# Pressure budget of a gas-filled EUV path

A gas in the beam path absorbs part of the EUV light. If the gas has to transmit at least a fraction $\mathcal T$ of the photons over a path of length $L$, its uniform pressure may not exceed

$$p_{\max}=\frac{k_B T_g\,\ln(1/\mathcal T)}{\sigma L}.$$

Here $T_g$ is the gas temperature, $\sigma$ is the photoabsorption cross-section per molecule and $k_B$ is the Boltzmann constant. This page derives the formula, extends it to pressure profiles, mixtures and spectra, and applies it to a model of water vapour outgassed along a scanner path.

## Conventions

- $\mathcal T$ is a transmission, a pure number with $0<\mathcal T<1$. The temperature carries the index $g$.
- $\ln$ is the natural logarithm.
- $\sigma$ has the unit of an area and belongs to one whole molecule. For a molecule of several atoms it is not divided by the number of atoms.
- $z$ is the distance travelled by the light through the gas, from $z=0$ at the entrance to $z=L$ at the exit. On a path folded by mirrors, $z$ continues to grow after each reflection.
- $p$ is the absolute pressure of the absorbing gas. In a mixture it becomes a partial pressure.
- $\mathcal T$ describes the gas alone. It is the number of photons that arrive with the gas present, divided by the number that arrive with the path empty.

## Premises

1. **One wavelength, one length.** All photons have the same wavelength, and all rays travel the same length $L$ in the gas. A later section relaxes both conditions.
2. **Linear absorption.** During an exposure, a molecule that meets a fluence $F$ (photons per unit area, counted perpendicular to the beam) absorbs $\sigma F$ photons on average. The value of $\sigma$ is an average over molecular orientations and does not depend on $F$.
3. **Absorption as the one loss in the gas.** The gas neither scatters photons out of the beam nor emits photons into it.
4. **Unchanged gas.** The light does not change the number density $n$ of the absorbing molecules during the exposure.
5. **Uncorrelated molecules.** The molecules are placed independently of one another, so a molecule at $z$ meets the mean fluence at $z$.
6. **Ideal gas.** The gas obeys $p=nk_BT_g$.
7. **Uniform gas.** Pressure and temperature are the same along the whole path. This condition, too, is relaxed later.

## Step 1: photon balance in a thin slice

Take a narrow tube of rays with cross-sectional area $a(z)$. The area may change with $z$, because the beam may converge or diverge. Let $N(z)$ be the mean number of photons that cross the tube at $z$ during the exposure. The fluence there is

$$F(z)=\frac{N(z)}{a(z)}.$$

A slice between $z$ and $z+dz$ has the volume $a(z)\,dz$ and contains $n\,a(z)\,dz$ molecules. By premise 2, each of them absorbs $\sigma F(z)$ photons on average. The number absorbed in the slice is the product of the two:

$$n\,a(z)\,dz\;\sigma\,\frac{N(z)}{a(z)}=n\sigma N(z)\,dz.$$

The area cancels. A converging beam therefore loses the same fraction of its photons per unit length as a parallel one.

By premise 3, the photons absorbed in the slice account for the whole change of $N$. The number decreases, which gives the minus sign:

$$\frac{dN}{dz}=-n\sigma N.$$

## Step 2: transmission of the whole path

By premises 4 and 7, $n$ is constant in time and along the path. Multiply $N$ by $e^{n\sigma z}$ and differentiate:

$$\frac{d}{dz}\left(N e^{n\sigma z}\right)=\left(\frac{dN}{dz}+n\sigma N\right)e^{n\sigma z}=0.$$

The product $Ne^{n\sigma z}$ thus has the same value at both ends of the path. At $z=0$ it equals $N(0)$, and at $z=L$ it equals $N(L)e^{n\sigma L}$. Hence

$$\frac{N(L)}{N(0)}=e^{-n\sigma L}.$$

This is the Beer–Lambert law. The exponent $\tau=n\sigma L$ is the optical depth. It is a pure number, since $n$ is an inverse volume, $\sigma$ an area and $L$ a length.

**Folded path.** Let mirrors with reflectances $R_1,R_2,\dots$ divide the path into sections of lengths $l_1,l_2,\dots$. Each section multiplies the photon number by $e^{-n\sigma l_j}$, and each mirror multiplies it by its $R_j$. With the path empty, the mirror factors remain and the gas factors become 1. The ratio of the two photon numbers is

$$\prod_j e^{-n\sigma l_j}=e^{-n\sigma\sum_j l_j}.$$

The mirrors drop out of $\mathcal T$, and the length to insert is $L=\sum_j l_j$, the full distance travelled in the gas.

## A second route to the same law

The exponential also follows from counting molecules, without a differential equation. Represent each molecule by an opaque disc of area $\sigma$ that faces a parallel beam. Put $M$ discs independently and uniformly into a cylinder of cross-section $A$ and length $L$, and follow one photon that travels along a line far from the side wall.

A given disc blocks the photon with probability $\sigma/A$. The discs are independent, so the photon passes all of them with probability

$$\left(1-\frac{\sigma}{A}\right)^{M},\qquad M=nAL.$$

Now let $A$ grow at fixed $n$. The logarithm of the probability tends to

$$\lim_{A\to\infty} nAL\,\ln\!\left(1-\frac{\sigma}{A}\right)=-n\sigma L,$$

because $\ln(1-x)/x\to-1$ as $x\to0$. The survival probability is again $e^{-n\sigma L}$. Discs that lie in each other's shadow are included in this count, so the law needs no separate correction for them.

## Step 3: from density to pressure

Premise 6 gives $n=p/(k_BT_g)$. The transmission at pressure $p$ is then

$$\mathcal T(p)=\exp\!\left(-\frac{\sigma L\,p}{k_BT_g}\right).$$

At fixed pressure, a colder gas is denser and absorbs more.

## Step 4: the highest allowed pressure

The requirement is $\mathcal T(p)\ge\mathcal T$, where $\mathcal T$ without an argument is the prescribed value. The logarithm is an increasing function, so taking it on both sides keeps the direction of the inequality:

$$-\frac{\sigma L\,p}{k_BT_g}\ge\ln\mathcal T.$$

Multiplication by the negative quantity $-k_BT_g/(\sigma L)$ reverses the inequality. With $-\ln\mathcal T=\ln(1/\mathcal T)$ this becomes

$$p\le\frac{k_BT_g\ln(1/\mathcal T)}{\sigma L}=p_{\max}.$$

Each step can be reversed. Every pressure up to $p_{\max}$ meets the requirement, and every pressure above it fails. This proves that $p_{\max}$ is the highest uniform pressure.

**Other pressures.** If the pressure is $r$ times $p_{\max}$, the optical depth is $r\ln(1/\mathcal T)$, and the transmission is $\mathcal T^{\,r}$. Twice the allowed pressure gives the square of the required transmission.

## Small allowed loss

Write the allowed loss as $\varepsilon=1-\mathcal T$. The logarithm has the integral form

$$\ln\frac1{1-\varepsilon}=\int_0^{\varepsilon}\frac{dy}{1-y}.$$

On the interval of integration, the integrand lies between $1$ and $1/(1-\varepsilon)$. Therefore

$$\varepsilon\le\ln\frac{1}{1-\varepsilon}\le\frac{\varepsilon}{1-\varepsilon}.$$

Replacing the logarithm by $\varepsilon$ gives the linear estimate

$$p_{\rm lin}=\frac{k_BT_g\,\varepsilon}{\sigma L},\qquad 1\le\frac{p_{\max}}{p_{\rm lin}}\le\frac1{1-\varepsilon}.$$

The linear estimate never exceeds $p_{\max}$, so a path designed with it meets the requirement. The bounds also show that the two pressures agree in the limit $\varepsilon\to0$.

## Sensitivity to the inputs

The logarithm of the result is

$$\ln p_{\max}=\ln k_B+\ln T_g+\ln\ln(1/\mathcal T)-\ln\sigma-\ln L,$$

with each quantity measured in a fixed unit. Differentiation gives the relative change for small changes of the inputs:

$$\frac{dp_{\max}}{p_{\max}}=\frac{dT_g}{T_g}-\frac{d\sigma}{\sigma}-\frac{dL}{L}-\frac{d\mathcal T}{\mathcal T\ln(1/\mathcal T)}.$$

The last term has the denominator $\mathcal T\ln(1/\mathcal T)$, which tends to zero as $\mathcal T\to1$. A small change of a transmission close to 1 can therefore change the pressure budget by a large fraction.

If $\sigma$ is known to lie in an interval, the upper end of the interval gives the lowest $p_{\max}$. A design based on that value meets the requirement for every $\sigma$ in the interval.

## Pressure that varies along the path

Drop premise 7 for the pressure, and keep one temperature. The slice balance becomes $dN/dz=-n(z)\sigma N$. Division by $N$ and integration from $0$ to $L$ give

$$\ln\frac1{\mathcal T}=\frac{\sigma}{k_BT_g}\int_0^L p(z)\,dz$$

for the transmission that the profile produces. The requirement on a profile is thus

$$\int_0^L p(z)\,dz\le B,\qquad B=\frac{k_BT_g\ln(1/\mathcal T)}{\sigma}=p_{\max}L.$$

The quantity $B$ is a budget of pressure times length. It can be shared among the sections of the path: sections of lengths $l_j$ at pressures $p_j$ must satisfy $\sum_jp_jl_j\le B$. Equivalently, the mean pressure along the path,

$$\bar p=\frac1L\int_0^Lp(z)\,dz,$$

must not exceed $p_{\max}$. The shape of the profile has no further influence on the transmission.

### Uniform outgassing in a tube

A concrete profile follows from a simple flow model. Its premises are:

- The path is a straight tube at the uniform temperature $T_g$, in a steady state.
- The wall releases gas at a constant rate $q$ per unit length. The rate is expressed as pressure times volume per time and length, with the unit Pa m²/s.
- The gas flow through a cross-section, expressed as pressure times volume per time, is $Q=-C\,dp/dz$. The constant $C$ has the unit m⁴/s.
- Pumps hold both ends at the pressure $p_e<p_{\max}$.

At a uniform temperature, pressure times volume is proportional to the number of molecules. Conservation of molecules in a slice then requires $dQ/dz=q$. Inserting the flow law gives

$$\frac{d^2p}{dz^2}=-\frac qC.$$

Two integrations give a parabola, and the two end conditions fix its constants:

$$p(z)=p_e+\frac{q}{2C}\,z(L-z).$$

Since $\int_0^Lz(L-z)\,dz=L^3/6$, the mean pressure is

$$\bar p=p_e+\frac{qL^2}{12C}.$$

The highest pressure occurs at $z=L/2$ and equals

$$p_{\rm mid}=p_e+\frac{qL^2}{8C}.$$

The condition $\bar p\le p_{\max}$ turns the pressure budget into a budget for the outgassing rate:

$$q\le\frac{12C\,(p_{\max}-p_e)}{L^2}.$$

For $p_e=0$, insertion of $p_{\max}$ gives

$$q\le\frac{12\,C\,k_BT_g\ln(1/\mathcal T)}{\sigma L^3}.$$

At fixed $C$, the allowed rate per unit length falls with the third power of the length. One power comes from the absorption, and two come from the flow to the ends.

Also for $p_e=0$, the ratio $p_{\rm mid}/\bar p$ is $12/8=3/2$. A gauge at the middle of the tube reads $\tfrac32p_{\max}$ when the budget is fully used. A gauge at a pumped end reads zero in this model, although the path absorbs. A single reading thus has to be converted to the mean pressure before it is compared with $p_{\max}$.

## Several gases

Let several ideal gases share the path at the same temperature, with uniform partial pressures $p_i$ and cross-sections $\sigma_i$. Each gas contributes $n_i\sigma_iN\,dz$ to the photons absorbed in a slice, with $n_i=p_i/(k_BT_g)$. The optical depths add, and the requirement becomes

$$\frac{L}{k_BT_g}\sum_i\sigma_ip_i\le\ln\frac1{\mathcal T}.$$

Let $p_{\max,i}$ be the limit for gas $i$ if it were alone, at the same $\mathcal T$, $L$ and $T_g$. Division by $\ln(1/\mathcal T)$ gives

$$\sum_i\frac{p_i}{p_{\max,i}}\le1.$$

Each gas uses up a fraction of one common budget. Water vapour, with index w, may then reach

$$p_{\rm w}\le p_{\max,\rm w}\left(1-\sum_{i\ne\rm w}\frac{p_i}{p_{\max,i}}\right),$$

provided that the bracket is not negative. If it is negative, the other gases already violate the requirement.

## A spread of wavelengths or path lengths

Return to one uniform gas, and now relax premise 1. Sort the photons into groups, each with its own cross-section and path length, and thus with its own optical depth $x=n\sigma L$. Weight each group by its share of the photons that arrive with the path empty, and write $\langle\cdot\rangle$ for the average with these weights. The transmission of the gas is

$$\mathcal T_{\rm tot}=\langle e^{-x}\rangle.$$

The function $e^{-x}$ is convex, so its graph lies on or above its tangent at $\bar x=\langle x\rangle$:

$$e^{-x}\ge e^{-\bar x}\left[1-(x-\bar x)\right].$$

The average of $x-\bar x$ is zero. Averaging both sides gives

$$\mathcal T_{\rm tot}\ge e^{-\bar x},\qquad \bar x=n\langle\sigma L\rangle.$$

If $\sigma L$ in the formula for $p_{\max}$ is replaced by $\langle\sigma L\rangle$, the resulting pressure meets the requirement. The true limit is equal or higher.

As an example, let $x=\bar x(1+bu)$, with $u$ spread evenly between $-1$ and $1$ and with $0<b<1$. The average is

$$\frac12\int_{-1}^{1}e^{-\bar x(1+bu)}\,du=e^{-\bar x}\,\frac{\sinh(b\bar x)}{b\bar x}.$$

Since $\sinh y>y$ for $y>0$, this is larger than $e^{-\bar x}$, in agreement with the inequality.

## Water vapour along a scanner path at 13.5 nm

The illustration treats a single vapour that stands for outgassed water, with the premises listed at the start. The conditions are:

| Quantity | Value | Status |
|---|---|---|
| Wavelength | 13.5 nm | given |
| Path length in the gas, $L$ | 5 m | given |
| Gas temperature, $T_g$ | 295 K | given |
| Required transmission, $\mathcal T$ | 0.99 | given |
| Cross-section per molecule, $\sigma$ | 5 × 10⁻²² m² | assumed |

The cross-section is an assumed parameter for this wavelength. The pressures below therefore belong to the model vapour, and they scale as $1/\sigma$ if another value is inserted.

**Optical depth.** The allowed optical depth is $\ln(1/\mathcal T)=$ 0.01005.

**Density.** Division by $\sigma L$ gives the highest number density, $n_{\max}=$ 4.02 × 10¹⁸ m⁻³.

**Pressure.** Multiplication by $k_BT_g$ gives

$p_{\max}=$ 16.4 mPa.

**Budget.** The product with the path length is $B=$ 81.9 mPa m. This is the amount that sections at different pressures have to share.

**Linear estimate.** With $\varepsilon=1-\mathcal T$ in place of the logarithm, the pressure is 16.3 mPa, which lies below $p_{\max}$ as derived.

The linear estimate falls further below $p_{\max}$ as the required transmission is lowered, while the two curves merge and drop to zero as $\mathcal T\to1$. Both pressures are plotted against $\mathcal T$ for the model vapour, with $L=$ 5 m, $T_g=$ 295 K and the assumed $\sigma=$ 5 × 10⁻²² m² held fixed.

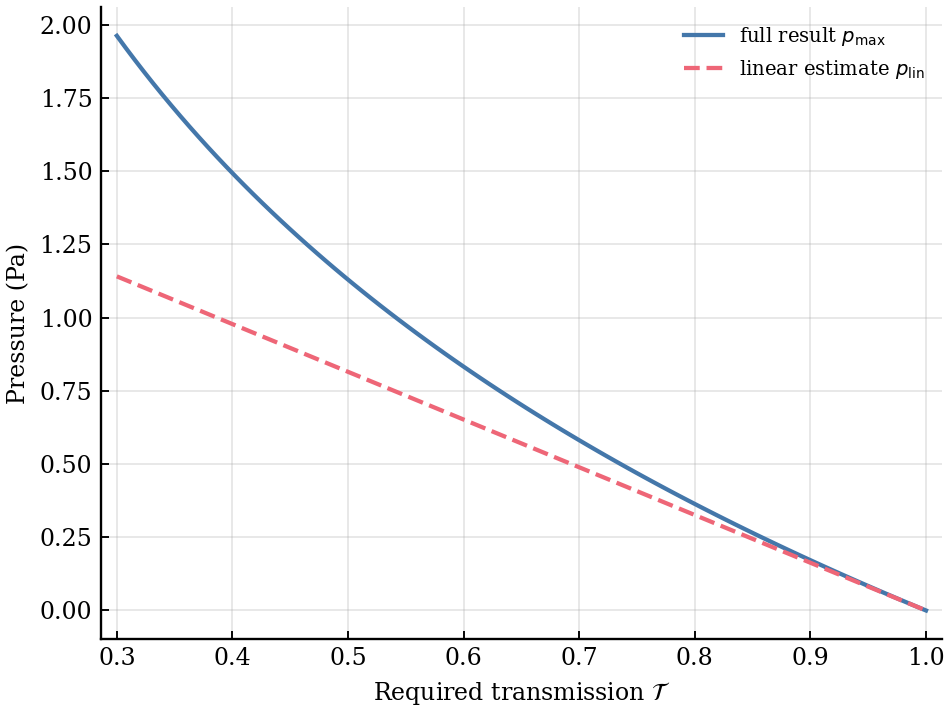

**Outgassing profile.** If the path is modelled as the uniformly outgassing tube with $p_e=0$, the same transmission is reached with a pressure of 24.6 mPa at the middle. The mean pressure along the tube is then equal to $p_{\max}$, and the model vapour transmits the required fraction 0.99 of the light.